# Does a small temperature gradient above the wafer spoil the isothermal GeH₂ flux?

**Question.** I am modelling germylene, GeH₂, made from GeH₄ in H₂ at 20 Torr above a plane wafer at 750 K. For uniform production $P$ per volume, gas loss $k_l n$, diffusivity $D$ and surface uptake velocity $v_s$, I have

$$J=\frac{PL}{1+D/(Lv_s)},\qquad L=\sqrt{D/k_l}.$$

This takes the gas to be isothermal. My gas cools slightly with height. Where exactly does the isothermal assumption enter, and what is the first correction if I drop it?

---

**Answer.** It enters where $P$, $k_l$, $D$ and the total gas density $N$ are treated as constants. To first order in the gradient, the correction is the fractional temperature drop over one length $L$, multiplied by a factor $K$ derived below. An activated production rate makes $K$ large: in the model below, a drop of 2.0 K over $L$ gives a first-order reduction in flux of 8.3%.

## Where the assumption enters

Let $z$ be the height above the wafer, and count $J$ positive towards the wafer. GeH₂ is dilute, the state is steady, and there is no bulk flow along $z$. In an isothermal gas its number density $n$ obeys

$$D n''-k_l n+P=0,\qquad J=Dn'(0)=v_s n(0).$$

Multiply by $e^{-z/L}$ and integrate over the deep gas. With constant $D$ and $k_l$, two integrations by parts cancel the integrals of $n$ and leave

$$J\left(1+\beta\right)=\int_0^\infty P\,e^{-z/L}\,dz,\qquad \beta=\frac{D}{Lv_s}.$$

For uniform $P$ the integral is $PL$, which gives your formula. So the isothermal assumption is used three times: uniform $N$ lets diffusion follow the gradient of $n$, constant $D$ and $k_l$ give the simple weight $e^{-z/L}$, and constant $P$ comes out of the integral.

## The balance with a gradient

Let the gas cool as $T=T_0-Gz$, with $T_0$ the wafer temperature, and define

$$s=\frac zL,\qquad \varepsilon=\frac{GL}{T_0},\qquad \frac{T}{T_0}=1-\varepsilon s.$$

From here on $L$, $\beta$ and $v_s$ are evaluated at $T_0$, and a subscript 0 marks other wafer values. The total pressure is uniform, so the total number density is $N\propto 1/T$. Diffusion then follows the gradient of the mole fraction $x=n/N$; thermal diffusion is left out of the model. The balance becomes

$$\frac{d}{dz}\left(ND\frac{dx}{dz}\right)-k_lN x+P=0.$$

Let $p$, $r$ and $q$ be the logarithmic derivatives of $P$, $k_lN$ and $ND$ with respect to $\ln T$, taken at $T_0$. To first order these coefficients are their wafer values times $1-p\varepsilon s$, $1-r\varepsilon s$ and $1-q\varepsilon s$.

Scale the mole fraction as $x=P_0u/(k_{l0}N_0)$. Then

$$\big[(1-q\varepsilon s)u'\big]'-(1-r\varepsilon s)u+1-p\varepsilon s=0,$$

where primes now mean $d/ds$. The flux is $J=P_0L\,u'(0)$, and the surface condition is $u(0)=\beta u'(0)$.

## The first correction

Write $u=u_0+\varepsilon u_1$. The isothermal part is

$$u_0=1-Ae^{-s},\qquad A=\frac1{1+\beta}.$$

Collecting the terms of order $\varepsilon$ gives

$$u_1''-u_1=(p-r)s+Ae^{-s}\big[q+(r-q)s\big].$$

The deep-gas condition excludes the solution growing as $e^s$. Multiply by $e^{-s}$ and integrate from 0 to infinity. The left side becomes

$$-u_1'(0)-u_1(0)=-(1+\beta)u_1'(0),$$

because $u_1(0)=\beta u_1'(0)$. The right side becomes

$$K=p-r+\frac{A}{4}(q+r).$$

Hence $u_1'(0)=-AK$. Since $u_0'(0)=A$, the corrected flux is

$$\boxed{J=\frac{P_0L}{1+\beta}\left[1-\frac{GL}{T_0}\,K\right]}$$

to first order in $G$. For positive $K$, cooler gas above the wafer lowers the flux, and hotter gas ($G<0$) raises it.

## The exponents for GeH₂

Take a uniform GeH₄ mole fraction $x_g$ and these rate laws:

- **Production:** $P=k_dx_gN$ with $k_d\propto e^{-E/k_BT}$ at the fixed pressure. This gives $p=E/(k_BT_0)-1$.
- **Loss:** GeH₂ reacts with GeH₄ at a temperature-independent rate coefficient $k_2$, so $k_l=k_2x_gN$. Then $k_lN\propto T^{-2}$ and $r=-2$.
- **Diffusion:** $D\propto T^m$ at fixed pressure, so $ND\propto T^{m-1}$ and $q=m-1$.

## How large is it here?

No measured rate data enter this estimate. The following values are assumed, so the result belongs to the model:

| Assumed parameter | Value |
|---|---:|
| GeH₄ mole fraction $x_g$ | 0.001 |
| Activation energy $E$ | 2.0 eV |
| Loss coefficient $k_2$ | 10⁻¹¹ cm³/s |
| Diffusivity $D$ at the wafer temperature | 100 cm²/s |
| Diffusion exponent $m$ | 1.75 |
| Uptake velocity $v_s$ | 5000 cm/s |
| Temperature gradient $G$ | 10 K/cm |

At 20 Torr and 750 K, the ideal-gas law gives $N$ = 2.58 × 10¹⁷ cm⁻³. The loss rate is therefore $k_l$ = 2580 s⁻¹, the reaction length is $L$ = 1.97 mm, and $\beta$ = 0.101.

The production exponent is $p$ = 29.9, and the full factor is $K$ = 31.7. The reduction in flux separates into three parts:

| Temperature dependence | First-order reduction in $J$ |
|---|---:|
| Production, $\varepsilon p$ | 7.87% |
| Loss, $-\varepsilon r(1-A/4)$ | 0.406% |
| Diffusion, $\varepsilon qA/4$ | 0.0447% |
| **Total, $\varepsilon K$** | **8.32%** |

Production supplies more than nine tenths of the total. The temperature itself changes by 0.26% over $L$, but the activation energy multiplies that small change.

## Is first order enough at this gradient?

The production term can be checked without expanding its rate. Hold $ND$ and $k_lN$ at their wafer values. Then $N_0x$ obeys the balance of the first section, and the weighted integral found there gives

$$\frac{J}{J_0}=\int_0^\infty \frac{e^{-s}}{1-\varepsilon s}\exp\left[-\frac{E}{k_BT_0}\frac{\varepsilon s}{1-\varepsilon s}\right]ds,$$

where $J_0$ is the isothermal flux. Let the linear profile run up to $s=30$. Any gas beyond that height which is no hotter than the wafer adds less than $e^{-30}$ to the ratio. The integral up to $s=30$ gives a reduction of 7.33%, against 7.87% from the linear term. The linear term thus overstates the production effect by 0.54 percentage points.

The two reductions nearly coincide at small gradients and separate as $G$ grows, with the linear term above the integral. Both curves show the production effect alone against $G$, at 20 Torr and 750 K, with $ND$ and $k_lN$ held at their wafer values and the other parameters as in the table of assumed values.

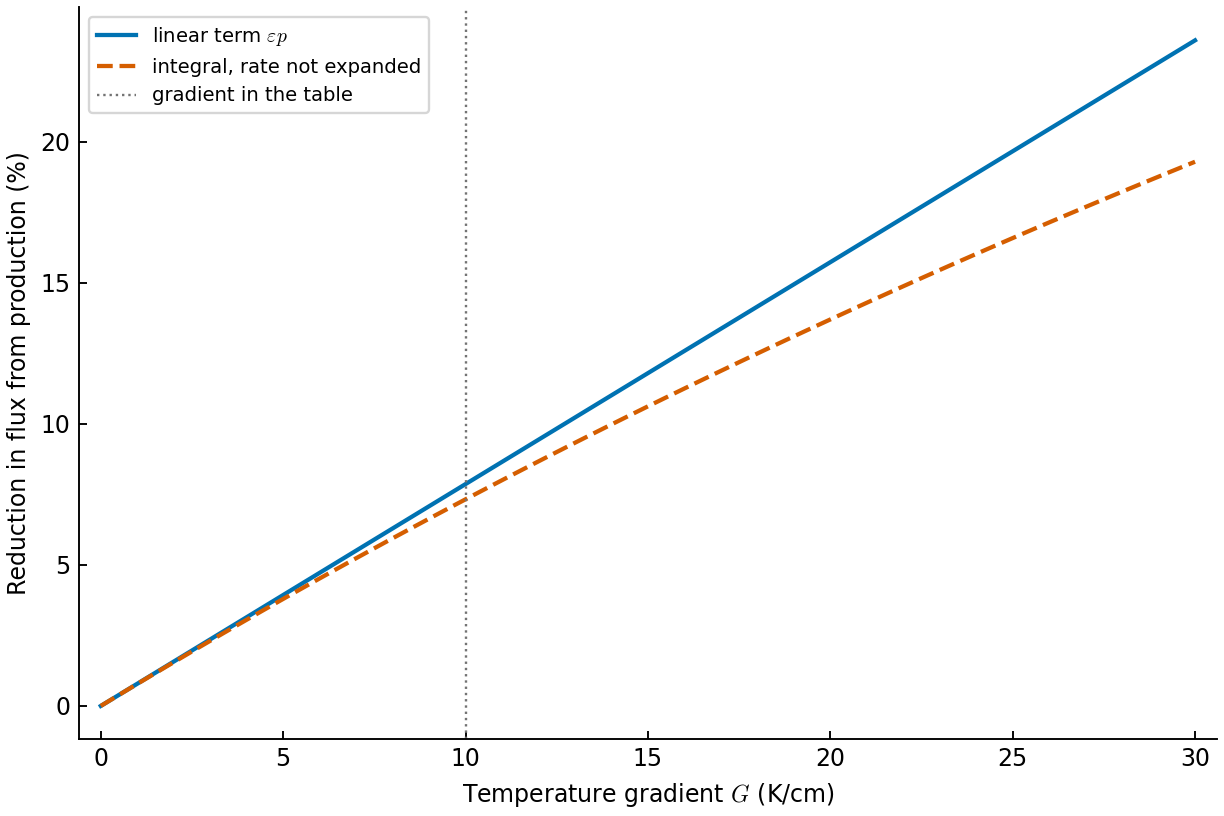

For a tolerance of 1% in the flux, the first-order formula requires

$$G<\frac{\delta\,T_0}{LK},$$

with $\delta$ the tolerance as a fraction. In this model the limit is 1.2 K/cm. The test for using your isothermal formula is therefore $GLK/T_0\ll1$; a small value of $GL/T_0$ alone does not suffice when $K$ is large.